# Solution key: active-particle fraction of an 80 nm silica component

## Problem

A bimodal slurry is pressed between a soft pad and a wafer. Its coarse component is silica with number-mean diameter $m$ = 80 nm. The diameters $d$ follow a Gaussian number distribution with an assumed standard deviation $q$ = 16 nm. The nominal largest abrasive has diameter $d_{\max}=m+3q$, which is 128 nm. It indents pad and wafer by an assumed total $s$ = 44 nm.

The size report of this model component has two rows. The second is calculated from the first by weighting each particle with its mass.

| Weighting | Mean / nm | Standard deviation / nm |
|---|---|---|
| by number | 80 | 16 |
| by mass | 88.9 | 15.2 |

**Find the fraction of the trapped coarse particles that carry load.**

Premises and conventions:

- The particles are rigid, solid spheres of one density.
- The undeformed pad and wafer surfaces are locally flat and parallel, a distance $g$ apart.
- Trapping does not select by size, so the trapped coarse particles have the number distribution of the component.
- The fine component has no particle larger than any gap considered here, so it carries no load.
- $\Phi$ is the standard normal distribution function, and $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$ is its density.

## Wrong attempt

**This attempt is wrong, and so is its answer.**

**Line 1.** The largest abrasive fixes the gap:

$$g=d_{\max}-s .$$

This gives $g$ = 84 nm.

**Line 2.** A particle is loaded if $d>g$.

**Line 3.** Abrasion is done by the solid matter in the slurry, so the mass row of the report supplies the mean $M$ and the standard deviation $S$:

$$f_{\text{wrong}}=1-\Phi\!\left(\frac{g-M}{S}\right).$$

**Line 4.** The argument of $\Phi$ is −0.323, so 62.7 % of the trapped coarse particles are active.

## The symptom

A Gaussian is symmetric about its mean, so its median equals its mean. Half of the particles are therefore larger than 80 nm. The gap of 84 nm lies above this median, so fewer than half of the particles can be larger than the gap.

The attempt claims 62.7 %, which is more than half. With the gap at 84 nm, this contradicts the number row of the report.

## The faulty line

Lines 1 and 2 are sound. **Line 3 is faulty.** The question asks for

$$\frac{\text{number of loaded particles}}{\text{number of trapped particles}},$$

in which each particle counts once. In the mass row a particle counts in proportion to $d^3$, so one particle of diameter $2d$ counts as much as eight of diameter $d$. Line 3 thus estimates the share of the trapped *mass* that sits in loaded particles.

## Mended derivation

### Step 1: the gap

A rigid particle with $d>g$ fits between the surfaces only if they yield by the missing distance. With indentations $\delta_{\text p}$ of the pad and $\delta_{\text w}$ of the wafer,

$$\delta_{\text p}+\delta_{\text w}=d-g .$$

For $d=d_{\max}$ the sum is $s$, hence

$$g=d_{\max}-s .$$

### Step 2: the loading condition

A particle with $d<g$ cannot touch both surfaces at once, so it is not squeezed. At $d=g$ the total indentation is zero. The loaded particles are those with $d>g$.

### Step 3: the count

The number density of diameters is

$$n(d)=\frac{1}{q\sqrt{2\pi}}\exp\!\left[-\frac{(d-m)^2}{2q^2}\right].$$

The loaded fraction is its integral above the gap. With $d=m+qt$ and $z=(g-m)/q$,

$$f=\int_g^\infty n(d)\,\mathrm dd=\int_z^\infty\varphi(t)\,\mathrm dt ,$$

$$\boxed{f=1-\Phi\!\left(\frac{g-m}{q}\right),\qquad g=d_{\max}-s}$$

Here $m$ and $q$ belong to the number distribution.

### Step 4: the value

The argument is $z$ = 0.250, and the active fraction is

**$f$ = 0.401, or 40.1 % of the trapped coarse particles.**

This is below one half, as the position of the gap above the median requires.

### Step 5: the tails

The Gaussian places a share 0.00135 of the particles above the nominal size $d_{\max}$, and the boxed formula counts them as loaded. It also places a share 2.87 × 10⁻⁷ at negative diameters. If the distribution is cut off at zero and at $d_{\max}$ and then renormalised, the fraction becomes

$$f_{\text{cut}}=\frac{\Phi(3)-\Phi(z)}{\Phi(3)-\Phi(-m/q)} .$$

Its value is 0.4005, against 0.4013 without the cut. The tails therefore do not explain the discrepancy with the attempt.

## What the attempt calculated

### The shifted mean

Angle brackets denote averages over $n(d)$, taken over the whole axis. The Gaussian moments needed are

$$\langle d^3\rangle=m^3+3mq^2,$$

$$\langle d^4\rangle=m^4+6m^2q^2+3q^4,$$

$$\langle d^5\rangle=m^5+10m^3q^2+15mq^4 .$$

Weighting by mass gives the density $d^3n(d)/\langle d^3\rangle$. Its mean and variance are

$$M=\frac{\langle d^4\rangle}{\langle d^3\rangle},\qquad S^2=\frac{\langle d^5\rangle}{\langle d^3\rangle}-M^2 .$$

These formulas produce the second row of the report. Subtracting $m$ from $M$ gives the shift

$$M-m=\frac{3q^2\,(m^2+q^2)}{m\,(m^2+3q^2)} ,$$

which is positive for every $q>0$. Here it is 8.91 nm. It carries the mean from below the gap to above it, and this is why the attempt passes one half.

### The loaded mass share

The share of mass in loaded particles is

$$w=\frac{1}{\langle d^3\rangle}\int_z^\infty (m+qt)^3\varphi(t)\,\mathrm dt .$$

Integration by parts supplies

$$\int_z^\infty t\varphi\,\mathrm dt=\varphi(z),$$

$$\int_z^\infty t^2\varphi\,\mathrm dt=z\varphi(z)+f,$$

$$\int_z^\infty t^3\varphi\,\mathrm dt=(z^2+2)\varphi(z).$$

Expanding the cube and collecting the terms in $f$ gives

$$w=f+\varphi(z)\,\frac{3m^2q+3mq^2z+q^3(z^2+2)}{m^3+3mq^2} .$$

The numerator is a quadratic in $z$ with positive leading coefficient $q^3$ and discriminant $-3m^2q^4-8q^6<0$. It is positive for every $z$, so the loaded mass share exceeds the loaded number fraction at every gap.

In this problem $w$ = 0.624. The attempt obtained 0.627, which differs from $w$ by less than one hundredth of $w$. The small difference arises because line 3 replaces the mass-weighted density, which is not Gaussian, by a Gaussian with the same mean and variance.

### Intensity weighting

For light scattering in the Rayleigh limit, the weight of a particle is proportional to $d^6$. The intensity share of the loaded particles is then

$$\frac{\int_g^\infty d^6n(d)\,\mathrm dd}{\int_{-\infty}^{\infty} d^6n(d)\,\mathrm dd} ,$$

which equals 0.798. This is further from the number fraction than the mass share is. An intensity-weighted row would therefore not repair line 3.

## Size of the error

For the stated component:

| Quantity | Value |
|---|---|
| correct active fraction $f$ | 0.401 |
| wrong active fraction $f_{\text{wrong}}$ | 0.627 |
| excess $f_{\text{wrong}}-f$ | 0.225 |
| ratio $f_{\text{wrong}}/f$ | 1.56 |

The attempt overstates the number of active particles by 56.2 %.

The error carries over to the mean force on the loaded particles. Let $P$ be the nominal pressure and $\nu$ the number of trapped coarse particles per nominal area, and let the loaded particles carry the whole load. Their mean force is

$$\bar F=\frac{P}{\nu f} .$$

At fixed $P$ and $\nu$, the wrong fraction multiplies this force by $f/f_{\text{wrong}}$ = 0.640. The mean force comes out 36.0 % too small.

The size of the error depends on the indentation. The next table keeps the size distribution and $d_{\max}$ fixed and adds two further assumed values of $s$.

| $s$ / nm | $g$ / nm | $f$ | $f_{\text{wrong}}$ | $f_{\text{wrong}}/f$ |
|---|---|---|---|---|
| 28 | 100 | 0.106 | 0.233 | 2.21 |
| 44 | 84 | 0.401 | 0.627 | 1.56 |
| 60 | 68 | 0.773 | 0.915 | 1.18 |

Across these three rows the ratio falls as the indentation grows. The smallest indentation leaves the fewest particles loaded and gives the largest relative error.

Step 3, the count, is plotted here as the active fraction $f$ against the indentation $s$, together with $f_{\text{wrong}}$ from line 3 of the attempt, for fixed $m$ = 80 nm, $q$ = 16 nm and $d_{\max}$ = 128 nm. The wrong curve passes one half at $s$ = 39.1 nm, the correct one only at 48 nm. The indentation of the problem, 44 nm, lies between these two values, so there the attempt gives more than half and the correct count less.

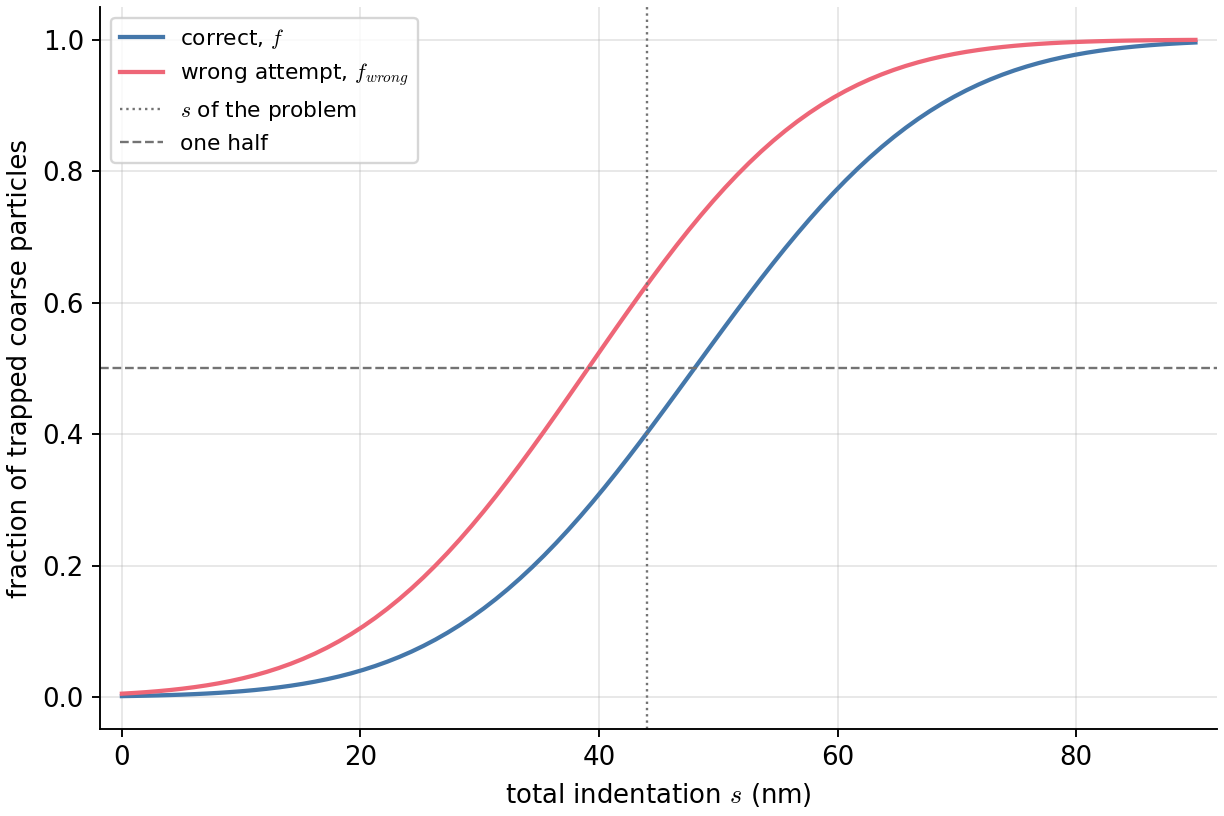

**Final answer:** $f=1-\Phi\big((d_{\max}-s-m)/q\big)$ with number-weighted $m$ and $q$, which gives 40.1 % for the model component.